Appendix A. Orthogonality and completeness of cluster functions

Conventions. A crystal has N sites, and each site holds one of M species. The occupation of site i is coded by a variable σᵢ that takes M distinct real values, one per species. A configuration is the list σ = (σ₁, …, σ_N), so there are M^N configurations. All functions are real. The average ⟨f⟩ = M^(−N) Σ_σ f(σ) gives every configuration the same weight, and ⟨fg⟩ is the inner product of f and g. For one site the average is written ⟨f⟩₁ = M^(−1) Σ_s f(s), where s runs over the M values. The symbol δ is 1 if its two arguments agree and 0 otherwise.

Problem A.1. Site functions for three species

Let σ take the values +1, 0 and −1. Construct three orthonormal functions of σ, the first of them equal to 1.

Solution. Apply the Gram–Schmidt procedure to 1, σ, σ². The averages needed are

⟨σ⟩₁ = ⟨σ³⟩₁ = 0,   ⟨σ²⟩₁ = ⟨σ⁴⟩₁ = 2/3.

The function 1 has norm 1. The function σ is orthogonal to 1 and has squared norm 2/3, so it is multiplied by √(3/2). The function σ² is orthogonal to σ, and its projection on 1 is 2/3. The remainder σ² − 2/3 has squared norm 2/3 − 4/9 = 2/9. Division by √2/3 normalises it, and the overall sign is free. With the sign chosen so that the function is positive at σ = 0,

φ₀ = 1,   φ₁ = √(3/2) σ,   φ₂ = √2 (1 − 3σ²/2).

The values are

σ = +1:   φ₁ = √(3/2),    φ₂ = −1/√2
σ = 0:    φ₁ = 0,         φ₂ = √2
σ = −1:   φ₁ = −√(3/2),   φ₂ = −1/√2

Problem A.2. Completeness on one site

For general M, show that orthonormal site functions φ₀ = 1, φ₁, …, φ_(M−1) exist, and that they satisfy Σ_k φ_k(s) φ_k(t) = M δ(s,t).

Solution. The powers 1, σ, …, σ^(M−1) are linearly independent on M distinct points, because a nonzero polynomial of degree at most M − 1 has at most M − 1 roots. Gram–Schmidt, started from 1, therefore yields M orthonormal functions.

Form the M × M matrix A with elements A_ks = φ_k(s)/√M. Orthonormality reads A Aᵀ = 1. For a square matrix this implies Aᵀ A = 1, and the elements of the second equation are

M^(−1) Σ_k φ_k(s) φ_k(t) = δ(s,t),

which is the stated relation.

Problem A.3. Products on N sites

Give each site an index aᵢ from 0 to M − 1, collect the indices in a = (a₁, …, a_N), and define the cluster function

Φ_a(σ) = φ_a₁(σ₁) φ_a₂(σ₂) ⋯ φ_a_N(σ_N).

Show that these functions form a complete orthonormal basis for functions of the configuration.

Solution. The sum over configurations is a product of independent sums over sites, so

⟨Φ_a Φ_b⟩ = Πᵢ ⟨φ_aᵢ φ_bᵢ⟩₁ = Πᵢ δ(aᵢ,bᵢ) = δ(a,b).

The functions are orthonormal and hence linearly independent. There are M^N of them, and the space of functions on M^N configurations has dimension M^N. They therefore span it. The same factorisation, used with Problem A.2, gives the completeness relation

Σ_a Φ_a(σ) Φ_a(τ) = Πᵢ Σ_k φ_k(σᵢ) φ_k(τᵢ) = M^N δ(σ,τ).

Since φ₀ = 1, the function Φ_a depends on the sites with aᵢ ≠ 0 and on no others. These sites are the cluster of a, and their nonzero indices are its decoration. A cluster of n sites carries (M − 1)^n decorations. Summed over all clusters, this gives Σ_n C(N,n) (M − 1)^n = M^N functions, with C(N,n) the binomial coefficient, in agreement with the count above.

Problem A.4. Coefficients and truncation

Let E(σ) be the energy of configuration σ on a fixed lattice. Find the coefficients in E = Σ_a J_a Φ_a, and the mean square error if the terms of a set S are kept and the others dropped.

Solution. The expansion exists by Problem A.3. Multiply it by Φ_b and average. Orthonormality leaves one term:

J_b = ⟨E Φ_b⟩.

This is the effective cluster interaction (ECI) of the decorated cluster b. It is unique, and its value does not depend on which other terms are kept.

The dropped part is E − E_S = Σ J_a Φ_a with a outside S. Squaring and averaging removes the cross terms, so

⟨(E − E_S)²⟩ = Σ_(a not in S) J_a².

Problem A.5. Symmetry

Let g be a permutation of the sites that leaves the energy unchanged. Show that decorated clusters related by g have the same ECI.

Solution. Let g carry the occupation of site i to site g(i), so that (gσ)_g(i) = σᵢ, and let it act on indices in the same way, (ga)_g(i) = aᵢ. Moving both the occupations and the indices leaves every factor of the product in place, hence Φ_ga(gσ) = Φ_a(σ). Because σ → gσ is a one-to-one map of the configurations, it may be used to relabel the average:

J_ga = ⟨E(gσ) Φ_ga(gσ)⟩ = ⟨E(σ) Φ_a(σ)⟩ = J_a.

The equality holds for the cluster together with its decoration. A ring of three sites with M = 3 shows that the decoration matters. Take

E = κ (σ₁σ₂² + σ₂σ₃² + σ₃σ₁²),

with κ an energy. This E is unchanged by the rotation 1 → 2 → 3 → 1. From ⟨σφ₁⟩₁ = √(2/3) and ⟨σ²φ₂⟩₁ = −√2/3, the index lists (1,2,0), (0,1,2) and (2,0,1) share the coefficient −2κ/(3√3). The list (2,1,0) sits on the same pair of sites as (1,2,0), but its coefficient is 0, since ⟨σφ₂⟩₁ = 0 and ⟨σ²φ₁⟩₁ = 0. No rotation maps one list to the other.

Problem A.6. ECIs of a Ni-Al-Ti model on bcc

A contact-metal film is modelled as a periodic bcc crystal of L × L × L cubic cells with L even, so N = 2L³. Every site holds Ni (σ = +1), Al (σ = 0) or Ti (σ = −1). The energy is a sum over nearest-neighbour bonds. Bonds between like atoms define the zero of energy. The bond energies of the unlike pairs are assumed model parameters:

Ni–Al:   u = −0.12 eV
Ni–Ti:   v = −0.08 eV
Al–Ti:   w = −0.05 eV

Find all ECIs.

Solution. Each site has 8 nearest neighbours, which makes 4N bonds. Write ε(s,t) for the bond energy and define its projections

B_kl = (1/9) Σ_s Σ_t φ_k(s) φ_l(t) ε(s,t).

Now evaluate J_a = ⟨E Φ_a⟩ bond by bond. If the cluster of a contains a site that the bond does not touch, that site contributes a factor ⟨φ_k⟩₁ with k ≠ 0, which is 0. A bond thus contributes to the empty cluster, to its two end points and to its own pair. The empty cluster collects 4N bonds, a point collects 8, and a nearest-neighbour pair collects 1:

J₀ = 4N B₀₀,   J_k = 8 B_k0,   J_kl = B_kl   (k, l = 1, 2).

All other ECIs of this model vanish. Inserting the values from Problem A.1 gives

J₀/N = 8(u + v + w)/9 = −222 meV
J₁ = 8√(3/2) (u − w)/9 = −76.2 meV
J₂ = 8(u + w − 2v)/(9√2) = −6.29 meV
J₁₁ = −v/3 = 26.7 meV
J₁₂ = (u − w)/(3√3) = −13.5 meV
J₂₂ = (v − 2u − 2w)/9 = 28.9 meV

Inversion through the midpoint of a bond maps the bcc lattice onto itself and exchanges the two ends. By Problem A.5, J₂₁ = J₁₂. The four decorations of a nearest-neighbour pair therefore need three ECIs.

Problem A.4, applied to the two sites of one bond, gives the error made if the pair functions are dropped from ε. Its root mean square is √(J₁₁² + 2J₁₂² + J₂₂²) = 43.7 meV per bond.

Problem A.7. Ordering energy and tie line

Divide the bcc lattice into cube corners (α) and cube centres (β). In the ordered state, Ni fills α, while Al and Ti each fill half of β. In the random state, all sites are occupied independently, with probabilities 1/2 for Ni and 1/4 each for Al and Ti. Find the energy difference per site from the ECIs of Problem A.6. Then find how the energy depends on the Ti fraction y of β when Ni fills α.

Solution. Let p_k and q_k be the averages of φ_k over α and β in the ordered state:

p₁ = √(3/2),   p₂ = −1/√2,   q₁ = −√(3/2)/2,   q₂ = 1/(2√2).

Set m_k = (p_k + q_k)/2 and d_k = (p_k − q_k)/2. The overall average of φ_k is m_k in both states, so the empty-cluster and point terms cancel in the difference.

Every nearest-neighbour bond joins α to β. On α the function φ_k is constant, so the pair average over bonds, taken over both orders of the indices, is

(p_k q_l + p_l q_k)/2 = m_k m_l − d_k d_l.

In the random state the expected pair average is m_k m_l. With 4 bonds per site,

Δe = e_ord − e_ran = −4 (J₁₁ d₁² + 2 J₁₂ d₁d₂ + J₂₂ d₂²).

Here d₁ = (3/4)√(3/2) and d₂ = −3/(4√2), hence d₁² = 27/32, d₁d₂ = −9√3/32 and d₂² = 9/32. Inserting the ECIs gives

Δe = u + v − w/2 = −0.175 eV per site.

Counting bonds confirms this. The ordered state has 2 Ni–Al and 2 Ni–Ti bonds per site, so e_ord = 2u + 2v = −0.400 eV. The random state has e_ran = 8(u/8 + v/8 + w/16) = u + v + w/2 = −0.225 eV. The difference is negative, so for the assumed bond energies the ordered state lies below the random one.

For general y, every bond still has one Ni end. A fraction 1 − y of the bonds is Ni–Al and a fraction y is Ni–Ti, whatever the arrangement of Al and Ti on β:

e(y) = 4[(1 − y)u + y v].

This is the straight line from e(0) = −0.480 eV for ordered NiAl to e(1) = −0.320 eV for ordered NiTi. With Ni on α, every arrangement in this model lies on the tie line between these two end points. An energy below or above that line requires a change of the ECIs that the nearest-neighbour bond model cannot supply, such as a nonzero ECI for a more distant pair or a larger cluster.

The plot below shows e(y) together with the energy of the random state of the same composition, in which every site is occupied independently with probabilities 1/2 for Ni, (1 − y)/2 for Al and y/2 for Ti; the bond energies are fixed at u = −0.12 eV, v = −0.08 eV and w = −0.05 eV. The energy with Ni on α is a straight line and lies below that of the random state at every y. The random state has Al–Ti bonds as well, and its curve sags below the straight line between its own end points.

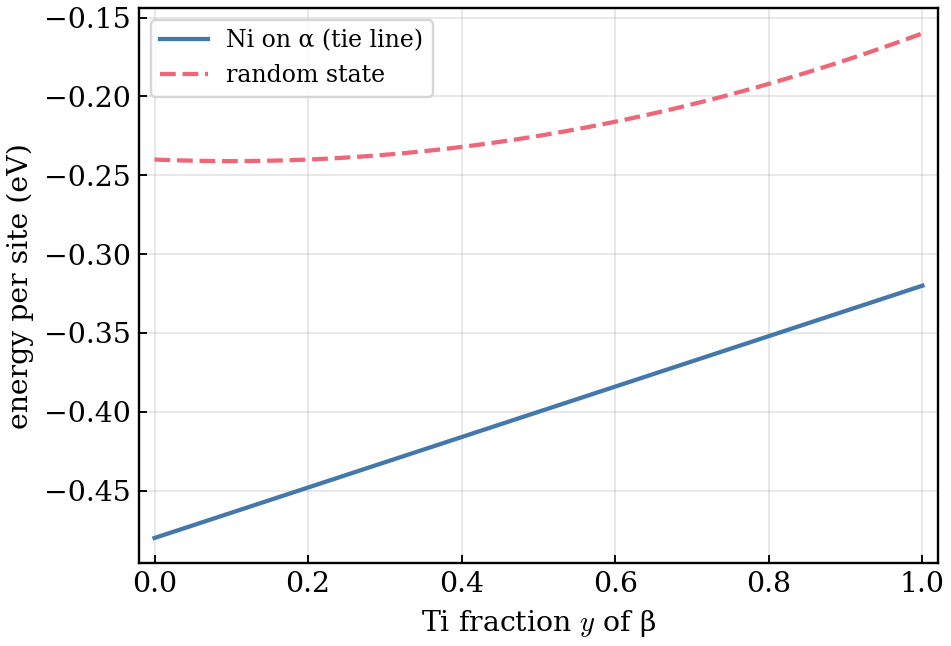

